**Recovering the four resistances of an IGBT module's Foster network from settled peaks at 5 Hz**

**Question**

I have an exercise on an IGBT module whose data-sheet network has four Foster terms. The time constants are legible, but the resistances are missing:

τ₁ = 1 ms, τ₂ = 10 ms, τ₃ = 50 ms, τ₄ = 400 ms.

The chip is heated by rectangular pulses of P = 1000 W at 5 Hz, and the case is held at a fixed temperature. The readings are the highest junction temperature in a cycle, minus the case temperature, taken at least 10 s after a start from the case temperature. They were made up for the exercise and rounded as data would be:

• pulse width 2 ms: peak rise 8.9 K
• pulse width 15 ms: peak rise 25.1 K
• pulse width 60 ms: peak rise 43.4 K
• power on continuously: rise 60.1 K

The stated standard uncertainties are 0.1 K for each reading (rounding included, independent from reading to reading), 1 % for the power (one common error, since P is the same throughout) and 2 % for each time constant (independent of one another).

I tried to fit the single-pulse curve Σ Rᵢ[1 − e^(−t/τᵢ)] to the four readings, entering the continuous one as a pulse of a full period. The resistances then add up to 82.9 mK/W. But continuous heating says that the total is 60.1 mK/W. What went wrong, what are the four resistances, and how well are they known?

**Answer**

The single-pulse curve assumes that each pulse starts from the case temperature. At 5 Hz the slower terms still hold heat from earlier pulses. Once that heat is counted, the four readings give four linear equations for the four resistances, and the same equations carry the errors.

**1. The settled peak**

Conventions: t is the pulse width, T = 200 ms is the period, and θᵢ is the temperature rise across term i. The resistances and time constants do not depend on temperature, and the chip is the one heat source. The junction rise is the sum of the θᵢ, and each term obeys

τᵢ dθᵢ/dt′ = Rᵢ P(t′) − θᵢ,

where t′ is the running time and P(t′) is either P or zero.

Let aᵢ be the value of θᵢ at the start of a pulse and bᵢ its value at the end. Solving the equation over the pulse gives

bᵢ = aᵢ e^(−t/τᵢ) + P Rᵢ [1 − e^(−t/τᵢ)].

During the rest of the period the term relaxes without power. In the settled state it must return to its starting value:

aᵢ = bᵢ e^(−(T−t)/τᵢ).

Inserting this into the first relation turns the product of exponentials into e^(−T/τᵢ), so

bᵢ = P Rᵢ [1 − e^(−t/τᵢ)] / [1 − e^(−T/τᵢ)].

For t < T this is below P Rᵢ. Each term therefore rises throughout the pulse and falls throughout the pause. All four reach their maxima at the same instant, the end of the pulse, so their maxima may be added:

θ_peak = P Σ Rᵢ wᵢ(t), with wᵢ(t) = [1 − e^(−t/τᵢ)] / [1 − e^(−T/τᵢ)].

For t = T every weight is 1, and the formula gives P Σ Rᵢ, the rise under continuous power.

Were the readings settled? From a cold start, term i has reached bᵢ[1 − e^(−mT/τᵢ)] at the end of pulse m. The missing fraction of the whole peak is thus at most e^(−mT/τ₄), because τ₄ is the longest time constant. After 10 s this bound is 1.4 × 10⁻¹¹, and the missing temperature is below the reading uncertainty.

**2. What the single-pulse fit did**

The denominator dᵢ = 1 − e^(−T/τᵢ) contains the period but not the pulse width. It is the same number in all four readings. The single-pulse fit drops it, and therefore returns Rᵢ/dᵢ in place of Rᵢ.

For the slowest term, 1/d₄ = 2.54. That term came out too large by this factor, and the total rose with it. Multiplying each fitted resistance by its own dᵢ repairs the fit. Below I put the denominators in from the start.

**3. Four equations**

Number the readings k = 1 to 4 in the order of your list, call them yₖ, and write wₖᵢ for the weight of term i in reading k. The unknowns are xᵢ = P Rᵢ, which are temperatures:

yₖ = Σᵢ wₖᵢ xᵢ.

The weights, in the order i = 1, 2, 3, 4, are

• 2 ms: 0.8647; 0.1813; 0.0399; 0.0127
• 15 ms: 1.0000; 0.7769; 0.2640; 0.0935
• 60 ms: 1.0000; 0.9975; 0.7118; 0.3540
• continuous: 1; 1; 1; 1

Do these equations have a unique solution? Suppose some combination Σ cᵢ[1 − e^(−t/τᵢ)], with coefficients not all zero, vanished at all four widths. It also vanishes at t = 0, which makes five zeros. But it is a sum of at most five exponentials with distinct real exponents (one exponent is zero), and such a sum has at most four real zeros unless it vanishes identically. The supposition fails, so the columns of weights are independent and the matrix w can be inverted. The argument uses distinct time constants and distinct positive widths.

Let G be the inverse of w. Then xᵢ = Σₖ Gᵢₖ yₖ, with these multipliers of the four readings:

• x₁: 1.6319; -0.5179; 0.1224; -0.0156
• x₂: -2.5933; 3.4772; -1.4590; 0.2241
• x₃: 1.7176; -5.3184; 5.1974; -1.3642
• x₄: -0.7562; 2.3590; -3.8608; 2.1557

Dividing by P gives the resistances:

R₁ = 5.90 mK/W
R₂ = 14.35 mK/W
R₃ = 25.37 mK/W
R₄ = 14.48 mK/W

To check one reading, take the 60 ms pulse. The four terms contribute 5.90, 14.31, 18.06 and 5.13 K. Apart from rounding in the last digit, they add up to the reading of 43.4 K.

The settled peak lies above the peak of a single pulse with the same resistances, and the gap widens with the pulse width, up to 9.2 K at a full period. Both curves are drawn against t for the four resistances just found, with P = 1000 W and T = 200 ms held fixed. The four readings lie on the settled curve, as they must, since the resistances were solved from them.

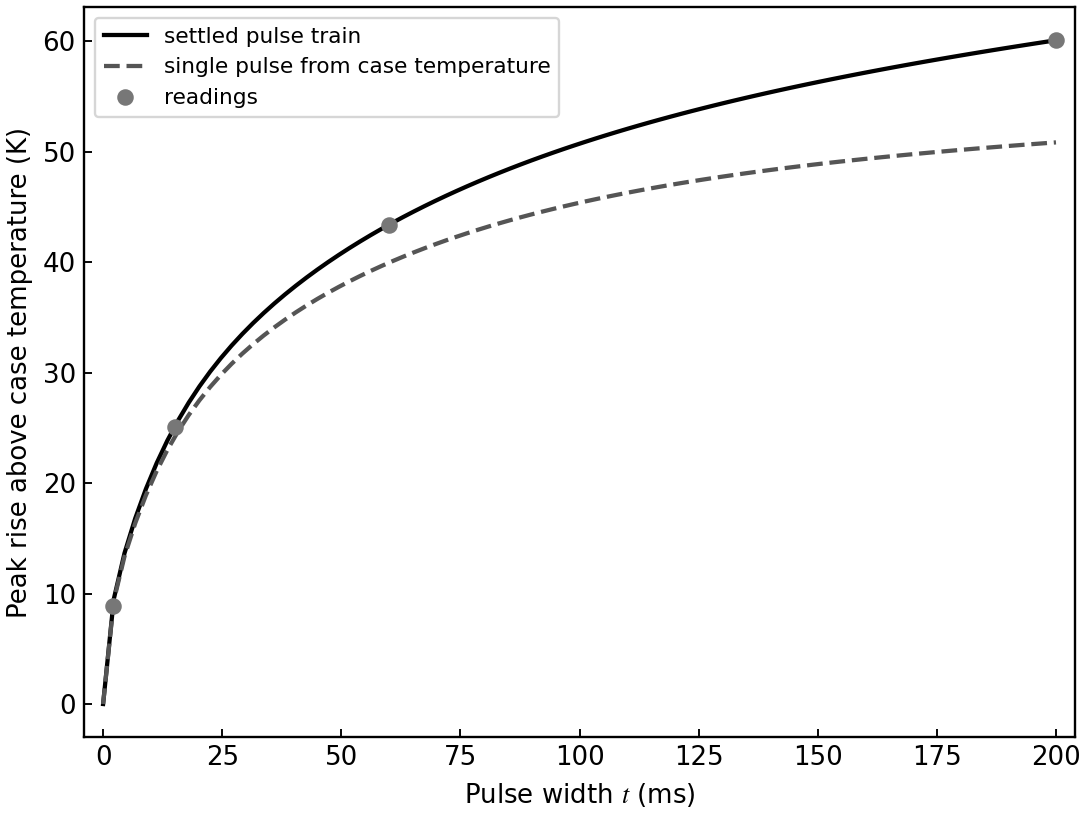

**4. Errors in the readings**

The solution is linear in the readings, so an error δyₖ changes xᵢ by Gᵢₖ δyₖ. For independent errors with the common standard uncertainty σ = 0.1 K, the cross terms average to zero, and

σ(Rᵢ) from readings = (σ/P) √(Σₖ Gᵢₖ²).

For R₃ the square root is 7.75. The standard uncertainty of x₃ from the readings is σ multiplied by this factor.

The same reading error enters several resistances at once. Their errors are therefore correlated:

⟨δxᵢ δxⱼ⟩ = σ² Σₖ Gᵢₖ Gⱼₖ.

For R₃ and R₄ the correlation coefficient is −0.938. When the readings push one of them up, they tend to push the other down. The sum R₃ + R₄ has a reading error of 0.35 mK/W, smaller than that of R₃ alone. The sum of all four is fixed by the continuous reading, and its reading error is just σ/P = 0.10 mK/W.

**5. Errors in the power and the time constants**

Power: the readings fix xᵢ = P Rᵢ. At fixed xᵢ, a small error δP gives

δRᵢ/Rᵢ = −δP/P.

All four resistances move by the same fraction, so this part of the uncertainty is 1 % of each.

Time constants: a changed τⱼ alters column j of the weights. Differentiating wⱼ(t) with respect to ln τⱼ gives

hₖⱼ = wₖⱼ (T/τⱼ)/(e^(T/τⱼ) − 1) − (tₖ/τⱼ) e^(−tₖ/τⱼ)/dⱼ.

The readings stay as they are, so the change in the weights must be balanced by a change in the solution:

Σᵢ wₖᵢ δxᵢ + hₖⱼ xⱼ δτⱼ/τⱼ = 0.

Multiplying by G yields

δxᵢ = Sᵢⱼ δτⱼ/τⱼ, with Sᵢⱼ = −Σₖ Gᵢₖ hₖⱼ xⱼ.

For independent relative errors of size ε = 2 %, the contribution to σ(Rᵢ) is (ε/P) √(Σⱼ Sᵢⱼ²).

The three kinds of error are independent, so their squares add. To first order in the errors, all in mK/W:

• R₁: readings 0.17, time constants 0.06, power 0.06; combined 0.19
• R₂: readings 0.46, time constants 0.24, power 0.14; combined 0.54
• R₃: readings 0.78, time constants 0.51, power 0.25; combined 0.96
• R₄: readings 0.51, time constants 0.43, power 0.14; combined 0.68

Would repeating the readings help? Averaging N independent sets divides the reading part by √N. The time constants and the power calibration are shared by all sets, so their parts remain. For R₃ the combined uncertainty cannot be averaged below 0.57 mK/W.

**6. A fifth reading as a test**

Four equations with four unknowns reproduce their own readings, so agreement with those readings cannot test the model. A reading left out of the fit can. Take one more made-up value for the same exercise: a width of 30 ms at the same power and frequency gives a peak rise of 33.9 K, with the same reading uncertainty.

With the weights wᵢ for this width, the inferred network predicts

θ_peak = Σᵢ wᵢ xᵢ = 33.85 K.

The power error drops out here, because the prediction uses the products P Rᵢ at the power for which they were found. For the reading errors, the multipliers must be combined before squaring:

σ(θ_peak) from readings = σ √(Σₖ (Σᵢ wᵢ Gᵢₖ)²) = 0.0899 K.

If you treated the four resistance errors as independent, you would get 0.596 K instead. The difference is the effect of the correlations: errors that shift temperature rise from one term to another largely cancel in this peak.

A time constant acts on the prediction in two ways, directly through its weight and indirectly through the inferred xᵢ. With hⱼ the derivative from section 5 at the new width, the sensitivity to δτⱼ/τⱼ is

hⱼ xⱼ + Σᵢ wᵢ Sᵢⱼ.

Squaring and adding these for the four time constants, with ε as before, gives 0.027 K. Together with the reading part, the prediction has a standard uncertainty of 0.0938 K.

The fifth reading brings its own error of 0.1 K, so the difference between reading and prediction has a standard uncertainty of 0.137 K. The actual difference is 0.046 K, which lies within it. The fifth reading is consistent with the inferred network.

**Result**

R₁ = 5.9 ± 0.2 mK/W
R₂ = 14.3 ± 0.5 mK/W
R₃ = 25.4 ± 1.0 mK/W
R₄ = 14.5 ± 0.7 mK/W

The ± values are combined standard uncertainties. To predict another peak, keep the correlations as well: the four ± values by themselves do not determine its uncertainty.